\section*{Optimal sprint profile under a peak-temperature limit}

\subsection*{Premises and notation}

A processor runs at speed $f(t)\ge 0$, counted in clock cycles per unit time. Its work over the horizon $0\le t\le H$ is the number of cycles
\begin{equation}
W=\int_0^H f(t)\,dt .
\label{eq:work}
\end{equation}
The premises are as follows.
\begin{enumerate}
\item The dissipated power is $P=kf^3$ with constant $k>0$. There is no leakage power.
\item Processor and heat spreader form one thermal node of temperature $T$, with constant heat capacity $C$ and constant thermal resistance $R$ to an ambient of constant temperature $T_a$.
\item The node starts at ambient, $T(0)=T_a$, and must satisfy $T(t)\le T_m$ throughout, where $T_m>T_a$.
\item The speed may vary freely in time, jumps included, provided that $f^3$ is integrable.
\end{enumerate}
The heat balance is
\begin{equation}
C\frac{dT}{dt}=kf^3-\frac{T-T_a}{R}.
\label{eq:heat}
\end{equation}
Setting $dT/dt=0$ at $T=T_m$ gives the sustainable power $P_s$ and the sustainable speed $f_s$. With the time constant $\tau$ they are
\begin{equation}
P_s=\frac{T_m-T_a}{R},\qquad f_s=\left(\frac{T_m-T_a}{Rk}\right)^{1/3},\qquad \tau=RC .
\label{eq:scales}
\end{equation}

\subsection*{Result}

Let $t_1=2\tau\ln\frac32$. For every horizon $H\ge t_1$, the work \eqref{eq:work} is maximised by
\begin{equation}
f^*(t)=
\begin{cases}
\frac32 f_s\,e^{-t/(2\tau)}, & 0\le t\le t_1,\\
f_s, & t_1\le t\le H .
\end{cases}
\label{eq:result}
\end{equation}
Any other maximiser agrees with $f^*$ except on a set of times of measure zero. The initial power is $P^*(0)=\frac{27}{8}P_s$. The temperature during the sprint is
\begin{equation}
T^*(t)=T_a+\frac{27}{4}(T_m-T_a)\,e^{-t/\tau}\left(1-e^{-t/(2\tau)}\right),\qquad 0\le t\le t_1,
\label{eq:temp}
\end{equation}
and $T^*=T_m$ afterwards. The maximal work is
\begin{equation}
W^*=f_s\left[H+\tau\left(1-2\ln\tfrac32\right)\right].
\label{eq:maxwork}
\end{equation}

\subsection*{Proof}

\paragraph{Step 1: scaling.}
Define
\begin{equation}
z=\frac{t}{\tau},\quad s=\frac{f}{f_s},\quad \theta=\frac{T-T_a}{T_m-T_a},\quad h=\frac{H}{\tau},\quad a=\frac{t_1}{\tau}=2\ln\tfrac32 .
\end{equation}
Multiplying \eqref{eq:heat} by $R/(T_m-T_a)$ and using \eqref{eq:scales} gives
\begin{equation}
\frac{d\theta}{dz}=s^3-\theta,\qquad \theta(0)=0,\qquad \theta\le 1 .
\label{eq:scaled}
\end{equation}
The work is $W=f_s\tau\int_0^h s\,dz$, so the task is to maximise $\int_0^h s\,dz$ under \eqref{eq:scaled}.

\paragraph{Step 2: construction of a candidate.}
Consider a sprint that reaches the limit at $z=b$. Multiplying \eqref{eq:scaled} by $e^z$ turns its left side and the term $\theta$ into the derivative of $e^z\theta$. Integration then gives
\begin{equation}
\theta(b)=\int_0^b e^{-(b-v)}s(v)^3\,dv=1 .
\label{eq:conv}
\end{equation}
To make $\int_0^b s\,dv$ stationary at fixed $\theta(b)$, introduce a multiplier $\lambda$ and vary $s$ by $\varepsilon\eta(v)$. The first-order change of $\int_0^b s\,dv-\lambda\theta(b)$ vanishes for every $\eta$ if
\begin{equation}
1-3\lambda e^{-(b-v)}s(v)^2=0,
\qquad\text{hence}\qquad s(v)=A\,e^{-v/2},
\end{equation}
with $A=e^{b/2}/\sqrt{3\lambda}$. Inserting this speed in \eqref{eq:conv} gives
\begin{equation}
e^{-b}A^3\int_0^b e^{-v/2}\,dv=2e^{-b}A^3\left(1-e^{-b/2}\right)=1 .
\label{eq:endtemp}
\end{equation}
As a second condition, choose a continuous transition to the sustainable speed, $Ae^{-b/2}=1$. Steps 4 and 5 prove that this choice gives the maximum. It implies $e^{-b/2}=1/A$, and \eqref{eq:endtemp} becomes
\begin{equation}
2(A-1)=1,
\qquad A=\frac32,\qquad b=2\ln\frac32=a .
\end{equation}
The candidate is therefore
\begin{equation}
s^*(z)=\tfrac32e^{-z/2}\quad(0\le z\le a),\qquad s^*(z)=1\quad(a\le z\le h).
\label{eq:candidate}
\end{equation}

\paragraph{Step 3: the candidate respects the limit.}
For $z\le a$, the integral in \eqref{eq:conv} with upper limit $z$ gives
\begin{equation}
\theta^*(z)=\frac{27}{4}e^{-z}\left(1-e^{-z/2}\right)=\frac{27}{4}y^2(1-y),\qquad y=e^{-z/2}.
\label{eq:theta}
\end{equation}
As $z$ runs from $0$ to $a$, $y$ falls from $1$ to $\frac23$. The derivative of $y^2(1-y)$ with respect to $y$ is $y(2-3y)$, which is negative for $\frac23<y\le1$. Thus $\theta^*$ rises with $z$ and ends at
\begin{equation}
\theta^*(a)=\frac{27}{4}\cdot\frac49\cdot\frac13=1 .
\end{equation}
From then on $s^*=1$, so \eqref{eq:scaled} keeps $\theta^*=1$. The candidate is admissible, and \eqref{eq:theta} is \eqref{eq:temp} in scaled form. Since $s^*(a)^3-\theta^*(a)=0$, the temperature meets its limit with zero slope.

Step 3 is illustrated by the scaled speed $s^*$ and temperature $\theta^*$, plotted against $z$ for the horizon $h=2$. During the sprint the speed falls while the temperature rises, and the temperature curve flattens as it approaches the limit. Both reach 1 at $z=a=$ 0.811 and stay there.

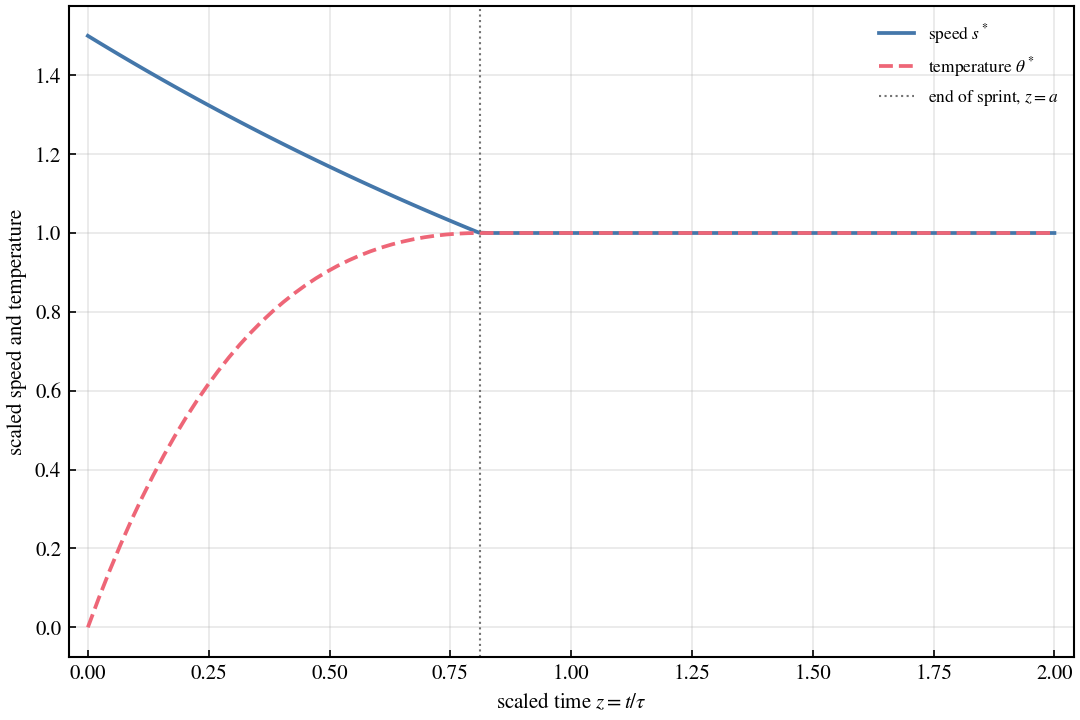

\paragraph{Step 4: comparison with an arbitrary admissible profile.}
Let $s$ be any admissible speed with temperature $\theta$. Expansion of the right side confirms the identity
\begin{equation}
s^3-s^{*3}-3s^{*2}(s-s^*)=(s-s^*)^2(s+2s^*).
\end{equation}
Divide by $3s^{*2}$, which is positive, solve for $s^*-s$ and integrate:
\begin{equation}
\int_0^h(s^*-s)\,dz=\int_0^h\frac{(s-s^*)^2(s+2s^*)}{3s^{*2}}\,dz-\int_0^h w\,(s^3-s^{*3})\,dz .
\label{eq:split}
\end{equation}
Here $w=1/(3s^{*2})$, so that
\begin{equation}
w(z)=\frac{4}{27}e^z\quad(z\le a),\qquad w(z)=\frac13\quad(z\ge a).
\end{equation}
The two expressions agree at $z=a$, because $e^a=\frac94$.

Put $\delta=\theta-\theta^*$. Subtracting the heat balances of the two profiles gives $s^3-s^{*3}=\delta'+\delta$, with $\delta(0)=0$. On the first interval $e^z(\delta'+\delta)=(e^z\delta)'$, hence
\begin{equation}
\int_0^a w(\delta'+\delta)\,dz=\frac{4}{27}e^a\delta(a)=\frac13\delta(a).
\end{equation}
On the second interval
\begin{equation}
\int_a^h w(\delta'+\delta)\,dz=\frac13\left[\delta(h)-\delta(a)\right]+\frac13\int_a^h\delta\,dz .
\end{equation}
In the sum the terms in $\delta(a)$ cancel. Since $\theta^*=1$ for $z\ge a$, there $\delta=\theta-1$, and \eqref{eq:split} becomes
\begin{equation}
\int_0^h(s^*-s)\,dz=\int_0^h\frac{(s-s^*)^2(s+2s^*)}{3s^{*2}}\,dz+\frac{1-\theta(h)}{3}+\frac13\int_a^h(1-\theta)\,dz .
\label{eq:deficit}
\end{equation}

\paragraph{Step 5: optimality and uniqueness.}
Each term on the right of \eqref{eq:deficit} is non-negative, because $s\ge0$, $s^*>0$ and $\theta\le1$. No admissible profile therefore does more work than $s^*$. If a profile does equal work, the first term vanishes. As $s+2s^*>0$, this requires $s=s^*$ except on a set of measure zero. Restoring units in \eqref{eq:candidate} gives \eqref{eq:result}, and $P^*(0)/P_s=s^*(0)^3=\frac{27}{8}$.

A hardware ceiling on the speed of at least $\frac32f_s$ leaves the result unchanged: it removes competitors but keeps $f^*$ admissible.

\paragraph{Step 6: maximal work.}
The sprint contributes
\begin{equation}
\int_0^a\frac32e^{-z/2}\,dz=3\left(1-\frac23\right)=1,
\end{equation}
and the remainder contributes $h-a$. Multiplication of $1+h-a$ by $f_s\tau$ gives \eqref{eq:maxwork}.

\paragraph{Step 7: the condition on the horizon.}
Let $0<h<a$. By Step 3, the profile $\frac32e^{-z/2}$ cut off at $h$ reaches its highest temperature at the end, and $\theta^*(h)<1$. By \eqref{eq:conv}, $\theta$ is proportional to the power. Multiplying the power at all times by $1/\theta^*(h)>1$ raises the final temperature exactly to the limit and multiplies the speed by $\theta^*(h)^{-1/3}>1$. This does more work, so the cut-off profile is not optimal. The condition $H\ge t_1$ is thus necessary as well as sufficient for \eqref{eq:result}.

\subsection*{Numerical illustration: laptop processor on a copper heat spreader}

The ambient is at $T_a=$ 298 K, the limit is $T_m=$ 358 K, and the horizon is $H=$ 120 s. The spreader contains $m=$ 80 g of copper with atomic mass $M=$ 63.546 amu. The model takes the lattice heat capacity of the copper, in the Debye model, as the heat capacity of the whole node:
\begin{equation}
C=\frac{9mk_B}{Mu^3}\int_0^u\frac{x^4}{4\sinh^2(x/2)}\,dx,\qquad u=\frac{2\Theta_D}{T_a+T_m}.
\end{equation}
This evaluates $C$ at the midpoint of the temperature range, and $C$ is then held constant. With the compiled Debye temperature $\Theta_D=$ 343 K (listed by Wikipedia), $C=$ 29.7 J/K.

The thermal resistance $R=$ 1.5 K/W and the power coefficient $k=$ 3 W/GHz$^3$ are assumed, so the following results are those of the model. Equation \eqref{eq:scales} gives $P_s=$ 40 W, $f_s=$ 2.37 GHz and $\tau=$ 44.6 s.

The optimal sprint starts at 3.56 GHz and 135 W. At half its duration the speed is 2.90 GHz and the temperature is 348 K. The sprint ends after $t_1=$ 36.2 s, which is shorter than the horizon, and the processor continues at $f_s$.

Compared with running at $f_s$ from the start, the optimal profile completes 2.00 × 10¹⁰ additional cycles, a gain of 7.03 \% over the horizon. For comparison, let the processor hold the same initial speed $\frac32f_s$ until it reaches the limit and then run at $f_s$. Its scaled temperature is $\frac{27}{8}(1-e^{-t/\tau})$, which reaches $1$ at $t_c=-\tau\ln\left(1-\frac{8}{27}\right)$, or 15.7 s. Its additional work is $\frac12f_st_c$, or 1.86 × 10¹⁰ cycles, less than that of the optimal profile.